\section*{Modular momentum of two separated packets}

\textbf{Lecturer.} Take a particle of mass $M$ on a line, with $p=-i\hbar\,d/dx$. Let $f$ be a normalised, infinitely differentiable function that vanishes outside $[-w/2,w/2]$, and let $0<w<L$. The state is
\begin{equation}
\psi_\alpha(x)=\frac{f(x)+e^{i\alpha}f(x-L)}{\sqrt2}.
\label{state}
\end{equation}
The two packets do not overlap, so $\psi_\alpha$ is normalised. Which expectation values contain $\alpha$?

\textbf{Student.} Surely $\langle p\rangle$ or $\langle p^2\rangle$. A relative phase is what makes interference fringes in momentum.

\textbf{Lecturer.} Let us compute. The operator $x^mp^n$ differentiates and then multiplies by a power of $x$. Neither step enlarges the support of a function. The cross terms, such as
\begin{equation}
\frac{e^{i\alpha}}{2}\int f^*(x)\,x^m p^n f(x-L)\,dx=0,
\end{equation}
therefore vanish. In the two diagonal terms the phase cancels. Shifting the variable in the second one gives
\begin{equation}
\langle x^mp^n\rangle=\frac12\int f^*(x)\left[x^m+(x+L)^m\right]p^nf(x)\,dx .
\label{moments}
\end{equation}
There is no $\alpha$ on the right, for any non-negative integers $m,n$.

\textbf{Student.} That holds while the packets are apart. Let them fly freely until they overlap, and the moments must notice the phase.

\textbf{Lecturer.} In free flight the Heisenberg operators are $x_t=x+pt/M$ and $p_t=p$. So $x_t^mp_t^n$ is a polynomial in $x$ and $p$. With $xp-px=i\hbar$ it can be ordered into a finite sum of terms $x^jp^k$, and each has an expectation value free of $\alpha$ by (\ref{moments}). The moments stay blind after the packets overlap.

\textbf{Student.} Then where is the phase?

\subsection*{The displacement operator}

\textbf{Lecturer.} In an operator that compares the two places. Define
\begin{equation}
T=e^{ipL/\hbar},\qquad (T\psi)(x)=\psi(x+L).
\label{shift}
\end{equation}
The second statement follows from the first: $T$ multiplies each plane wave $e^{ipx/\hbar}$ by $e^{ipL/\hbar}$, which turns it into $e^{ip(x+L)/\hbar}$. Now write $c_0=1$, $c_1=e^{i\alpha}$ and all other $c_a=0$. For integer $k$,
\begin{equation}
\langle T^k\rangle=\frac12\sum_{a,b}c_a^*c_b\int f^*(x-aL)\,f(x+kL-bL)\,dx=\frac12\sum_a c_a^*c_{a+k}.
\label{tk}
\end{equation}
The integral is 1 if $b=a+k$. Otherwise the two functions are displaced by at least $L>w$, and it is 0. Hence
\begin{equation}
\langle T\rangle=\frac{e^{i\alpha}}{2},\qquad \langle T^{-1}\rangle=\frac{e^{-i\alpha}}{2},\qquad \langle T^k\rangle=0\quad(|k|\ge2).
\label{result}
\end{equation}

\textbf{Student.} I object. Expand the exponential:
\begin{equation}
S_N=\sum_{n=0}^{N}\frac{1}{n!}\left(\frac{iL}{\hbar}\right)^n\langle p^n\rangle .
\end{equation}
Every term is independent of $\alpha$. You have contradicted yourself.

\textbf{Lecturer.} You have shown that each $S_N$ is independent of $\alpha$. If the sequence has a limit, that limit is one number, the same for all $\alpha$. But $e^{i\alpha}/2$ takes a different value for each $\alpha$ in $[0,2\pi)$. So the limit can agree with $\langle T\rangle$ for at most one $\alpha$ in that interval. What fails is the exchange of the infinite sum with the expectation value. The operator $T$ itself is defined by its action on plane waves, not by the series.

\textbf{Student.} So two different momentum distributions have identical moments?

\textbf{Lecturer.} Yes, and we can write them down. If $\phi(p)$ is the momentum amplitude of $f$, the displaced packet has amplitude $e^{-ipL/\hbar}\phi(p)$, and
\begin{equation}
|\tilde\psi_\alpha(p)|^2=|\phi(p)|^2\left[1+\cos\left(\frac{pL}{\hbar}-\alpha\right)\right].
\label{fringes}
\end{equation}
These are your fringes. Their phase is $\alpha$, yet all their moments agree.

\subsection*{Modular momentum}

\textbf{Student.} Can I measure $T$? It is not Hermitian.

\textbf{Lecturer.} It is unitary, so its phase is an observable. Split
\begin{equation}
p=p_{\mathrm{mod}}+\frac{Nh}{L},\qquad 0\le p_{\mathrm{mod}}<\frac hL,\quad N\ \mathrm{integer}.
\end{equation}
Since $e^{2\pi iN}=1$, we have $T=e^{i\theta}$ with $\theta=p_{\mathrm{mod}}L/\hbar$ in $[0,2\pi)$. The numbers $\langle T^k\rangle$ are thus the Fourier coefficients of the distribution of $\theta$, and a probability distribution on a circle is fixed by its Fourier coefficients. The density with the coefficients (\ref{result}), together with $\langle T^0\rangle=1$, is
\begin{equation}
P(\theta)=\frac1{2\pi}\sum_k\langle T^k\rangle e^{-ik\theta}=\frac{1+\cos(\theta-\alpha)}{2\pi}.
\label{density}
\end{equation}
The shape of $f$ has dropped out. Integrating over the lower half of the range gives
\begin{equation}
\mathrm{Prob}\left(0\le p_{\mathrm{mod}}<\frac{h}{2L}\right)=\int_0^\pi P(\theta)\,d\theta=\frac12+\frac{\sin\alpha}{\pi}.
\label{half}
\end{equation}

\subsection*{The equation of motion}

\textbf{Student.} Fine, but momentum changes through forces. Modular momentum should do the same.

\textbf{Lecturer.} Take $H=p^2/2M+V(x)$ with $V$ real, bounded and smooth. In the Heisenberg picture,
\begin{equation}
\frac{dT}{dt}=\frac i\hbar[H,T]=\frac i\hbar[V(x),T],
\end{equation}
because $p^2$ commutes with $T$. For any $\psi$, (\ref{shift}) gives
\begin{equation}
(TV\psi)(x)=V(x+L)\,\psi(x+L)=V(x+L)\,(T\psi)(x).
\end{equation}
So $TV(x)=V(x+L)T$, and
\begin{equation}
\frac{d}{dt}e^{ipL/\hbar}=\frac i\hbar\left[V(x)-V(x+L)\right]e^{ipL/\hbar},
\label{eom}
\end{equation}
where $x$ and $p$ are the Heisenberg operators at time $t$.

\textbf{Student.} A difference of potentials is an integrated force. You have rewritten Newton's law.

\textbf{Lecturer.} Look at where the force is evaluated:
\begin{equation}
V(x)-V(x+L)=\int_0^L\left[-V'(x+s)\right]ds .
\label{force}
\end{equation}
Classically, $\dot p=-V'(x)$ gives
\begin{equation}
\left(\frac{d}{dt}e^{ipL/\hbar}\right)_{\mathrm{cl}}=-\frac{iL}{\hbar}V'(x)\,e^{ipL/\hbar},
\end{equation}
with the force at the particle's own position. Now let $V$ equal a constant $V_1$ on the first packet and a constant $V_2$ on the second, and let it change in the gap between them. The force vanishes wherever $\psi_\alpha$ does not, so the classical rate is zero there. At the instant when the state is (\ref{state}), the quantum rate is
\begin{equation}
\frac{d\langle T\rangle}{dt}=\frac{i}{\hbar}\,\frac{e^{i\alpha}}2\int|f(x)|^2\left[V(x)-V(x+L)\right]dx=\frac{i(V_1-V_2)}{\hbar}\langle T\rangle .
\end{equation}
The force that enters (\ref{force}) lies in the gap, where the probability density is zero.

\textbf{Student.} And the ordinary moments?

\textbf{Lecturer.} The potential contributes $(i/\hbar)\langle x^m[V,p^n]\rangle$ to their rates. Each term of $[V,p^n]$ contains a derivative of $V$, which vanishes on both packets. That contribution is zero.

\textbf{Student.} But the packets start to spread at once, and your plateaus no longer contain them.

\textbf{Lecturer.} Then use a kick. Apply $V=K(x)/\tau$ for a time $\tau$, with $K$ real, bounded and smooth, and let $\tau\to0$. The evolution operator is
\begin{equation}
\exp\left[-\frac i\hbar\left(\frac{\tau p^2}{2M}+K(x)\right)\right]\longrightarrow e^{-iK(x)/\hbar}.
\end{equation}
On smooth functions of bounded support the operator in the inner bracket tends to $K$. These functions are dense and $K$ is bounded, so the Trotter--Kato theorem gives the stated limit on every state. Across the kick,
\begin{equation}
T\longrightarrow e^{iK(x)/\hbar}\,T\,e^{-iK(x)/\hbar}=e^{i[K(x)-K(x+L)]/\hbar}\,T .
\label{kick}
\end{equation}
If $K=K_1$ on the first packet and $K=K_2$ on the second, the state becomes
\begin{equation}
e^{-iK/\hbar}\psi_\alpha=e^{-iK_1/\hbar}\psi_{\alpha'},\qquad \alpha'=\alpha+\frac{K_1-K_2}{\hbar}.
\label{newphase}
\end{equation}
It belongs to the same family. By (\ref{moments}) no moment $\langle x^mp^n\rangle$ has changed, while $\langle T\rangle$ has turned from $e^{i\alpha}/2$ to $e^{i\alpha'}/2$.

\textbf{Student.} Then I can signal. I kick the first packet, and a colleague at the second one reads off $\alpha'$.

\textbf{Lecturer.} Your colleague's observable has the form $B=\chi B\chi$, where $\chi$ projects onto the support of the second packet. Since $\chi\psi_\alpha=e^{i\alpha}f(x-L)/\sqrt2$,
\begin{equation}
\langle B\rangle=\frac12\int f^*(x-L)\,B\,f(x-L)\,dx ,
\end{equation}
and the phase cancels. The equation of motion is nonlocal in the sense that $T$ relates two places. It carries no message from one to the other.

\subsection*{Sodium atoms behind a grating}

\textbf{Student.} Give me numbers.

\textbf{Lecturer.} Take Na atoms of mass 22.99 amu behind a silicon nitride grating of period $L=100$ nm. The model treats the motion across the slits and lets two neighbouring slits pass equal, coherent packets with $\alpha=0$. Each packet has an assumed width $w=50$ nm, so a gap of 50 nm separates them. The model contains no potential apart from one kick, with an assumed difference $K_1-K_2=0.5$ meV\,ps between its two plateaus.

The range of modular momentum, expressed as a transverse velocity, is
\begin{equation}
\frac{h}{ML}=174\ \mathrm{mm/s}.
\end{equation}
By (\ref{newphase}) the kick changes the phase to
\begin{equation}
\alpha'=\frac{K_1-K_2}{\hbar}=0.760\ \mathrm{rad}.
\end{equation}
The cosine in (\ref{fringes}) moves in transverse velocity by
\begin{equation}
\frac{\hbar\alpha'}{ML}=21.0\ \mathrm{mm/s}.
\end{equation}

\textbf{Student.} With $\langle p\rangle$ unchanged?

\textbf{Lecturer.} Unchanged, because the envelope $|\phi(p)|^2$ stays put and (\ref{moments}) still holds. What changes is the chance of finding $p_{\mathrm{mod}}$ in the lower half of its range. By (\ref{half}) it goes from $1/2$ to
\begin{equation}
\frac12+\frac{\sin\alpha'}{\pi}=0.719.
\end{equation}
After the kick $V=0$, so (\ref{eom}) makes $T$, and with it every $T^k$, constant. The atoms keep this probability throughout their free flight.

How does the kick redistribute the modular momentum? The plot shows the density (\ref{density}) before the kick, with $\alpha=0$, and after it, with $\alpha'=0.760$ rad for the fixed difference $K_1-K_2=0.5$ meV\,ps. The curve keeps its form but its maximum moves from the edge of the range into the lower half, so the area to the left of $\theta=\pi$ grows from $1/2$ to 0.719.

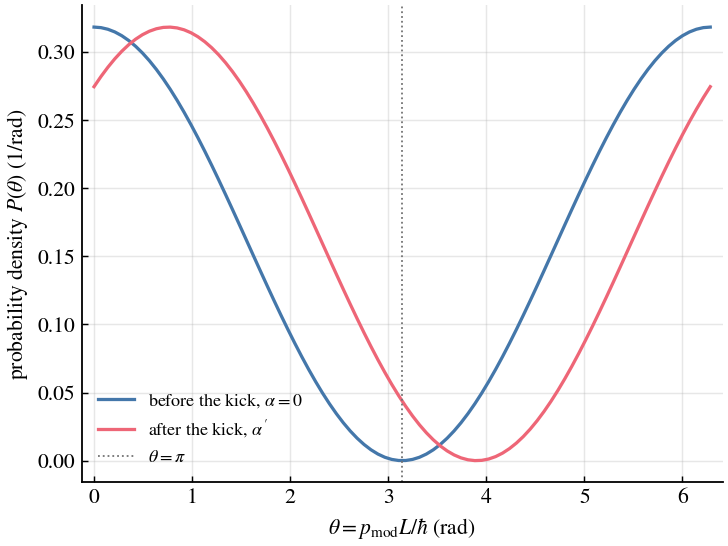

